# Appendix A. The Kohn mode of the López–Fradkin theory with momentum relaxation

In the López–Fradkin theory the long-wavelength density response has its pole at the bare cyclotron frequency, and this pole carries the whole f-sum, provided that the electrons lose no momentum to their host. When a Drude drag replaces this assumption, the resistivity addition rule keeps its form, and the pole leaves the real axis by a fraction $\rho_{xx}/\rho_{yx}$ of the cyclotron frequency. At filling $1/2$ with $\rho_{xx}$ = 500 Ω the fraction is 0.969 %.

## A.1 Conventions and premises

Spin-polarised electrons of charge $-e$ (with $e>0$), parabolic band mass $m_b$ and mean areal density $n_e$ move in the $xy$ plane. The magnetic field is $\mathbf B=-B\hat{\mathbf z}$ with $B>0$. The filling factor is $\nu=n_eh/(eB)$ and the cyclotron frequency is $\omega_c=eB/m_b$. Units are SI, and perturbations vary as $e^{i(qx-\omega t)}$, so that a damped mode has its pole in the lower half of the $\omega$ plane.

Rotation by a right angle is written with the matrix

$$
\epsilon=\begin{pmatrix}0&-1\\ 1&0\end{pmatrix},\qquad \epsilon\,\mathbf v=\hat{\mathbf z}\times\mathbf v,\qquad \epsilon^2=-\mathbb 1 .
$$

A resistivity tensor built from $\mathbb 1$ and $\epsilon$ is inverted by

$$
\rho=a\,\mathbb 1+b\,\epsilon,\qquad \sigma=\rho^{-1}=\frac{a\,\mathbb 1-b\,\epsilon}{a^2+b^2}. \tag{A.1}
$$

With these signs $\rho_{yx}=b$ and $\sigma_{xy}=b/(a^2+b^2)$ are both positive for electrons in the field $\mathbf B$.

The derivation uses three premises.

1. **Random-phase approximation (RPA).** A singular gauge transformation attaches $2p$ flux quanta $h/e$ to each electron, with $p$ a positive integer. The resulting composite fermions respond as independent particles of mass $m_b$ to the macroscopic field and the mean Chern–Simons field. Static scatterers, together with the static flux bound to the density that they displace, belong to the composite-fermion problem, whose response is averaged over their positions.
2. **Long wavelength.** The limit $q\to0$ is taken at fixed $\omega\neq0$. The interaction $V(q)$ satisfies $q^2V(q)\to0$, as the Coulomb form $V\propto1/q$ does. Static values are the subsequent limit $\omega\to0$.
3. **No momentum relaxation.** The system is translation invariant, so that the total kinetic momentum changes through the applied electric and magnetic fields alone.

Premises 1 and 2 are kept throughout. Premise 3 is dropped in Section A.4.

## A.2 The addition rule

The equations of motion of the Chern–Simons field tie its magnetic part to the density $n_e+\delta n$ and its electric part to the charge current density $\mathbf j$:

$$
\mathbf B_{\rm CS}=2p\,\frac he\,(n_e+\delta n)\,\hat{\mathbf z},\qquad
\mathbf E_{\rm CS}=-2p\,\frac{h}{e^2}\,\epsilon\,\mathbf j . \tag{A.2}
$$

Charge conservation reads $e\,\partial_t\delta n=\nabla\cdot\mathbf j$, and the curl of $\epsilon\,\mathbf j$ is $(\nabla\cdot\mathbf j)\,\hat{\mathbf z}$, so these two fields obey Faraday's law. The uniform part of $\mathbf B_{\rm CS}$ opposes the applied field and leaves

$$
B^*=B-2p\,\frac he\,n_e,\qquad \omega_c^*=\frac{eB^*}{m_b}. \tag{A.3}
$$

Let $\mathbf E$ be the macroscopic electric field, including the Hartree field of the induced charge. By premise 1 the composite fermions carry the current given by $\mathbf E+\mathbf E_{\rm CS}=\rho_{\rm CF}\,\mathbf j$. The gauge transformation leaves density and current unchanged, so the same $\mathbf j$ defines the electron resistivity through $\mathbf E=\rho\,\mathbf j$. Inserting (A.2) gives the addition rule

$$
\rho(q,\omega)=\rho_{\rm CF}(q,\omega)+2p\,\frac{h}{e^2}\,\epsilon . \tag{A.4}
$$

Premise 3 has not been used in this step.

The density response follows from $\sigma_{xx}$. A total potential energy $Ue^{i(qx-\omega t)}$ corresponds to the field $E_x=iqU/e$, and charge conservation gives $\delta n=-qj_x/(e\omega)$. The response to the total potential is therefore $\Pi=\delta n/U=-iq^2\sigma_{xx}/(e^2\omega)$, and the response to an external potential is $\chi=\Pi/(1-V\Pi)$. Under premise 2 the product $V\Pi$ tends to zero, so that to leading order in $q$

$$
\chi(q,\omega)=-\frac{iq^2}{e^2\omega}\,\sigma_{xx}(\omega). \tag{A.5}
$$

The absorption spectrum is normalised as

$$
S(\omega)=-\frac{2m_b}{\pi n_eq^2}\,\omega\,\mathrm{Im}\,\chi=\frac{2m_b}{\pi n_ee^2}\,\mathrm{Re}\,\sigma_{xx}(\omega), \tag{A.6}
$$

and the f-sum rule then reads $\int_0^\infty S\,d\omega=1$.

## A.3 Where the assumption enters

The remaining input is $\rho_{\rm CF}$ at $q=0$. For independent particles in a parabolic band, Ehrenfest's theorem gives for the mean velocity $\mathbf v=-\mathbf j/(en_e)$

$$
m_b\,\dot{\mathbf v}=-e\,(\mathbf E+\mathbf E_{\rm CS})-eB^*\epsilon\,\mathbf v+\mathbf f . \tag{A.7}
$$

Here $\mathbf f$ is the mean force per particle from everything that breaks translation invariance. Premise 3 enters at this point, as the statement $\mathbf f=0$. It closes (A.7) on $\mathbf v$, whatever the occupation of the composite-fermion levels, and gives

$$
\rho_{\rm CF}(\omega)=\frac{m_b}{n_ee^2}\left(-i\omega\,\mathbb 1+\omega_c^*\,\epsilon\right). \tag{A.8}
$$

The determinant of (A.8) vanishes at $\omega=\pm\omega_c^*$, which are the poles of the mean-field response. The term added in (A.4) has the same matrix form as the term in $\omega_c^*$, and it replaces that frequency by

$$
\omega_c^*+\frac{2p\,h\,n_e}{m_b}=\omega_c . \tag{A.9}
$$

In terms of forces, the Chern–Simons electric field contributes $-e\mathbf E_{\rm CS}=-2phn_e\,\epsilon\,\mathbf v$ to (A.7), and the attached flux contributes $+2phn_e\,\epsilon\,\mathbf v$ through $B^*$. The two cancel, and the centre of mass moves in the applied field. Equations (A.1), (A.5) and (A.6), with $\omega\to\omega+i0$, now give

$$
\chi=\frac{n_eq^2}{m_b}\,\frac{1}{\omega^2-\omega_c^2},\qquad S(\omega)=\delta(\omega-\omega_c). \tag{A.10}
$$

This is the Kohn mode, and it saturates the f-sum rule.

If the composite fermions fill $n$ Landau levels with $B^*>0$, then $B^*=n_eh/(ne)$, and the static limit of (A.8) is $\rho_{\rm CF}=(h/ne^2)\,\epsilon$. The addition rule gives $\rho_{yx}=(h/e^2)(2p+1/n)$, and hence

$$
\sigma_{xy}=\frac{e^2}{h}\,\frac{n}{2pn+1}. \tag{A.11}
$$

Both (A.10) and (A.11) have been obtained from (A.8), and thus from $\mathbf f=0$.

## A.4 The first correction

In place of premise 3, let the host exert a linear, causal drag,

$$
\mathbf f(t)=-m_b\int_0^\infty K(t')\,\mathbf v(t-t')\,dt',\qquad
M(\omega)=\int_0^\infty K(t)\,e^{i\omega t}\,dt . \tag{A.12}
$$

The kernel $K$ is taken to be a real scalar, with no part proportional to $\epsilon$. Its transform $M$ is taken to be bounded, with $\mathrm{Re}\,M\ge0$, in the upper half-plane, and to continue analytically to a neighbourhood of $\omega_c$.

The drag replaces $-i\omega$ by $M(\omega)-i\omega$ in (A.8). The cancellation (A.9) involves the terms in $\epsilon$ and is unaffected, so the electron resistivity becomes

$$
\rho(\omega)=\frac{m_b}{n_ee^2}\Big[\big(M(\omega)-i\omega\big)\mathbb 1+\omega_c\,\epsilon\Big]. \tag{A.13}
$$

Electrons and composite fermions thus share one longitudinal resistivity, and the Hall resistivity stays at $B/(n_ee)=h/(\nu e^2)$. From here on $\rho_{xx}$ denotes the static value. It fixes a rate $\gamma$ and a dimensionless parameter $r$:

$$
\gamma=M(0)=\frac{n_ee^2\rho_{xx}}{m_b},\qquad
r=\frac{\gamma}{\omega_c}=\frac{\rho_{xx}}{\rho_{yx}}=\nu\,\frac{e^2}{h}\,\rho_{xx}. \tag{A.14}
$$

At given filling and resistivity, $r$ depends on neither the mass nor the density.

**The pole.** The circular polarisations $(1,\mp i)$ are eigenvectors of $\epsilon$ with eigenvalues $\pm i$. In this basis (A.13) is diagonal, and

$$
\sigma_\pm(\omega)=\frac{n_ee^2}{m_b}\,\frac{i}{\omega\mp\omega_c+iM(\omega)},\qquad
\sigma_{xx}=\tfrac12(\sigma_++\sigma_-). \tag{A.15}
$$

The Kohn pole is the root of $\omega_K=\omega_c-iM(\omega_K)$ that tends to $\omega_c$ as the drag is switched off. Iterating in powers of $M$ gives

$$
\omega_K=\omega_c-iM(\omega_c)-M(\omega_c)M'(\omega_c)+\dots, \tag{A.16}
$$

where the prime denotes $d/d\omega$. The second-order term is smaller than the first-order term by the factor $|M'(\omega_c)|$. Writing $\omega_K=\omega_c+\Delta-i\Gamma$, the first correction is

$$
\Delta=\mathrm{Im}\,M(\omega_c),\qquad \Gamma=\mathrm{Re}\,M(\omega_c). \tag{A.17}
$$

The residue of $\sigma_+$ at the pole, relative to its value without drag, is

$$
Z=\frac{1}{1+iM'(\omega_K)}=1-iM'(\omega_c)+\dots \tag{A.18}
$$

**The sum rule.** The denominators in (A.15) have imaginary part $\mathrm{Im}\,\omega+\mathrm{Re}\,M$, which is positive in the upper half-plane, so $\sigma_{xx}$ has no pole there. Because $M$ is bounded, $\sigma_{xx}\to in_ee^2/(m_b\omega)$ at large $|\omega|$. Closing the contour with a large semicircle gives $\int_{-\infty}^{\infty}\mathrm{Re}\,\sigma_{xx}\,d\omega=\pi n_ee^2/m_b$. Since $K$ is real, $\mathrm{Re}\,\sigma_{xx}$ is even in $\omega$, and $\int_0^\infty S\,d\omega=1$ follows. The drag redistributes the spectral weight and conserves its total.

**The static response.** At $\omega=0$, equations (A.1) and (A.13) give

$$
\sigma_{xx}=\nu\,\frac{e^2}{h}\,\frac{r}{1+r^2},\qquad
\sigma_{xy}=\nu\,\frac{e^2}{h}\,\frac{1}{1+r^2}. \tag{A.19}
$$

The two parts of the result of Section A.3 therefore depend on the drag at different frequencies. The Hall value (A.11) at $\nu=n/(2pn+1)$ is retained if $M(0)=0$, and the pole stays at $\omega_c$ if $M(\omega_c)=0$.

## A.5 Drude composite fermions at half filling

At $\nu=1/2$ with $p=1$, the field $B^*$ vanishes. The Drude model takes the drag to be instantaneous, so that $M(\omega)=\gamma=1/\tau$ at every frequency, with $\tau$ the momentum relaxation time. The composite-fermion resistivity is then the scalar $\rho_{xx}(1-i\omega\tau)$, and the mean-field conductivity has a purely relaxational pole at $\omega=-i\gamma$.

The composite fermions fill a Fermi disc of radius $k_F=\sqrt{4\pi n_e}$ and have the mean free path $\ell=\hbar k_F\tau/m_b$. Since $\omega_c=2hn_e/m_b=\hbar k_F^2/m_b$ at this filling, the parameter (A.14) takes the forms

$$
r=\frac{\rho_{xx}}{2h/e^2}=\frac{1}{\omega_c\tau}=\frac{1}{k_F\ell}. \tag{A.20}
$$

An expansion in the drag is thus an expansion in $1/(k_F\ell)$.

Equations (A.5) and (A.15) give the density response

$$
\chi=\frac{n_eq^2}{m_b}\,\frac{\omega+i\gamma}{\omega\,\big[(\omega+i\gamma)^2-\omega_c^2\big]}. \tag{A.21}
$$

Because $M'=0$, the series (A.16) ends with its first-order term:

$$
\omega_K=\omega_c\,(1-ir),\qquad Z=1 . \tag{A.22}
$$

The addition rule has moved the mean-field pole parallel to the real axis, from $-i\gamma$ to $\pm\omega_c-i\gamma$, and has left its damping unchanged. The factor $1/\omega$ in (A.21) expresses the nonzero static $\sigma_{xx}$ of (A.19). It cancels in $\omega\chi$ and adds no delta function to the spectrum, which is

$$
S(\omega)=\frac1\pi\left[\frac{\gamma}{(\omega-\omega_c)^2+\gamma^2}+\frac{\gamma}{(\omega+\omega_c)^2+\gamma^2}\right]. \tag{A.23}
$$

**Weight outside the line.** The part of the f-sum below a frequency $\Omega$ is

$$
W(\Omega)=\int_0^\Omega S\,d\omega=\frac1\pi\left[\arctan\frac{\Omega-\omega_c}{\gamma}+\arctan\frac{\Omega+\omega_c}{\gamma}\right]. \tag{A.24}
$$

As a convention, let the Kohn line be the interval from $\omega_c/2$ to $3\omega_c/2$. With $\arctan(a/r)=\pi/2-r/a+O(r^3)$ for $a>0$, the weights below and above this interval are, to first order,

$$
W(\omega_c/2)=\frac{4r}{3\pi},\qquad 1-W(3\omega_c/2)=\frac{12r}{5\pi}. \tag{A.25}
$$

Their sum, $56r/(15\pi)$, is the amount by which the line falls short of saturating the sum rule. The mean-field spectrum follows from (A.23) on replacing $\omega_c$ by $\omega_c^*=0$, and its weight below the same frequency $\omega_c/2$ is $(2/\pi)\arctan[1/(2r)]$. This weight tends to one as $r\to0$, whereas the RPA weight in (A.25) tends to zero.

**Position of the maximum.** With $A=\omega_c^2+\gamma^2$ and $s=\omega^2+A$, the two terms of (A.23) combine to

$$
\frac{2\gamma}{\pi S}=s+\frac{4\omega_c^2A}{s}-4\omega_c^2 .
$$

The right side is least at $s=2\omega_c\sqrt A$, which corresponds to a positive frequency for $r<\sqrt3$. The absorption maximum then lies at

$$
\frac{\omega_{\max}}{\omega_c}=\sqrt{1-\big(\sqrt{1+r^2}-1\big)^2}=1-\frac{r^4}{8}+O(r^6). \tag{A.26}
$$

The drag therefore changes the width and the weight of the line at first order in $r$, the static Hall conductivity at second order, and the position of the maximum at fourth order.

## A.6 Size of the correction

For $\rho_{xx}$ = 500 Ω at $\nu=1/2$, the Hall resistivity is $2h/e^2$ = 5.163 × 10⁴ Ω. Equation (A.20) gives $r$ = 0.00969 and $k_F\ell$ = 103. The entries of the table follow from $r$ with no further parameter, and each of them vanishes under premise 3.

| Quantity | Expression | Value |
|---|---|---|
| Relative half-width of the line, $\Gamma/\omega_c$ | $r$ | 0.00969 |
| Part of the f-sum outside the line | $56r/(15\pi)$ | 0.0115 |
| Static $\sigma_{xx}$ in units of $e^2/h$ | $r/[2(1+r^2)]$ | 0.00484 |
| Relative decrease of the static $\sigma_{xy}$ | $r^2/(1+r^2)$ | 9.38 × 10⁻⁵ |
| Relative downward shift of the maximum | $r^4/8$ | 1.10 × 10⁻⁹ |

The static Hall conductivity is 0.499953 in units of $e^2/h$, in place of $1/2$. The composite fermions have the longitudinal conductivity $1/\rho_{xx}$, which is 51.6 in the same units. At mean-field level 98.8 % of the f-sum lies below $\omega_c/2$, and the addition rule reduces this share to 0.411 %. A freely moving centre of mass completes $1/(2\pi r)$ = 16.4 cyclotron orbits while its velocity falls to $\exp(-1)$ of the initial value.

Absolute scales require a density and a mass. For a model semiconductor quantum well, assume $n_e$ = 1.0 × 10¹¹ cm⁻² and $m_b/m_e$ = 0.07, with $m_e$ the free-electron mass. Half filling then occurs at $B$ = 8.27 T, where $\hbar\omega_c$ = 13.7 meV. The model has $\tau$ = 4.97 ps and $\ell$ = 921 nm, and the resonant Lorentzian in (A.23) has the full width at half maximum $2\hbar\gamma$ = 0.265 meV.

## A.7 The same static resistivity with a retarded drag

The static resistivity fixes $M(0)$, while the correction (A.17) involves $M(\omega_c)$. The Drude premise equates the two. For any kernel with $K(t)\ge0$, the definition (A.12) gives

$$
|M(\omega_c)|\le\int_0^\infty K(t)\,dt=\gamma,\qquad\text{so that}\qquad \sqrt{\Delta^2+\Gamma^2}\le r\,\omega_c \tag{A.27}
$$

at first order. Among non-negative kernels with the same $\rho_{xx}$, the Drude kernel thus attains the largest first-order displacement of the pole.

A kernel with a memory time $\tau_c$ is $K(t)=(\gamma/\tau_c)\exp(-t/\tau_c)$, for which $M(\omega)=\gamma/(1-i\omega\tau_c)$. With $\theta=\omega_c\tau_c$ and $w=\omega/\omega_c$, the pole condition becomes the quadratic equation $(w-1)(1-i\theta w)+ir=0$. Its roots are

$$
w_\pm=\frac{\theta-i\pm(\theta+i)D}{2\theta},\qquad D=\sqrt{1+\frac{4\theta r}{(\theta+i)^2}}, \tag{A.28}
$$

with the branch $D\to1$ as $r\to0$. The root $w_+$ is the Kohn pole, and its relative residue is $Z=(1+1/D)/2$. The root $w_-$ tends to $-i/\theta$ and carries the remainder $1-Z$. To first order in $r$,

$$
\frac{\Delta}{\omega_c}=\frac{r\,\theta}{1+\theta^2},\qquad
\frac{\Gamma}{\omega_c}=\frac{r}{1+\theta^2},\qquad
Z=1-\frac{r\,\theta}{(\theta+i)^2}, \tag{A.29}
$$

in agreement with (A.17) and (A.18). Retardation narrows the line, shifts it upward, and transfers a residue of modulus $\Delta/\omega_c$ to the second pole. The relative shift is greatest at $\theta=1$, where it equals $r/2$.

The falling half-width crosses the shift at this maximum, as the plot of (A.29) against $\theta$ shows for $\rho_{xx}$ = 500 Ω at $\nu=1/2$. The displacement of the pole is mainly a damping for shorter memory times and mainly a shift for longer ones. Its modulus relative to $\omega_c$ is $r/\sqrt{1+\theta^2}$, which reaches the bound (A.27), $r$ = 0.969 %, only in the Drude limit $\theta=0$.

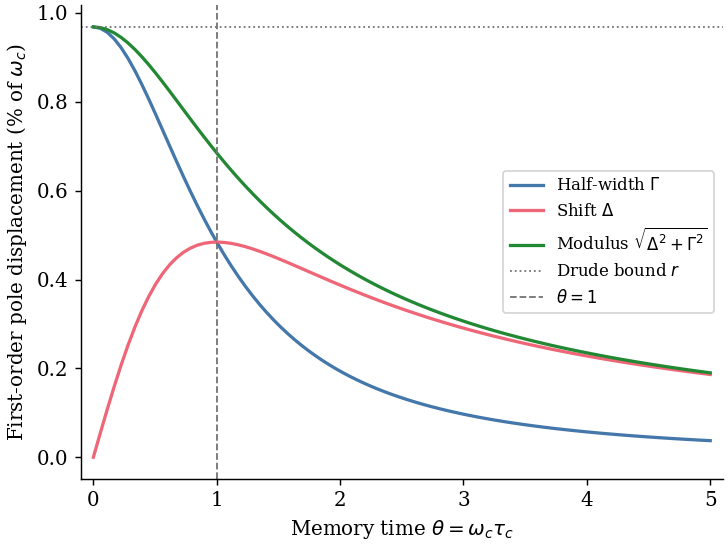

The following values hold for $\rho_{xx}$ = 500 Ω and three assumed memory times. The last column refers to the model quantum well of Section A.6.

| $\theta$ | $\Delta/\omega_c$ (%) | $\Gamma/\omega_c$ (%) | $2\hbar\Gamma$ (meV) |
|---|---|---|---|
| 0 (Drude) | 0 | 0.969 | 0.265 |
| 0.3 | 0.267 | 0.889 | 0.243 |
| 1 | 0.484 | 0.484 | 0.132 |
| 3 | 0.291 | 0.0969 | 0.0265 |

For each of the three memory times, the first-order displacement $\Delta-i\Gamma$ differs from that given by (A.28) by less than one per cent of its modulus. Within the RPA with mass $m_b$, at $q\to0$, and for a scalar drag with a non-negative kernel, this resistivity therefore displaces the Kohn pole of the half-filled level at first order by at most 0.969 % of $\omega_c$. For Drude composite fermions the displacement has this size and is entirely a damping.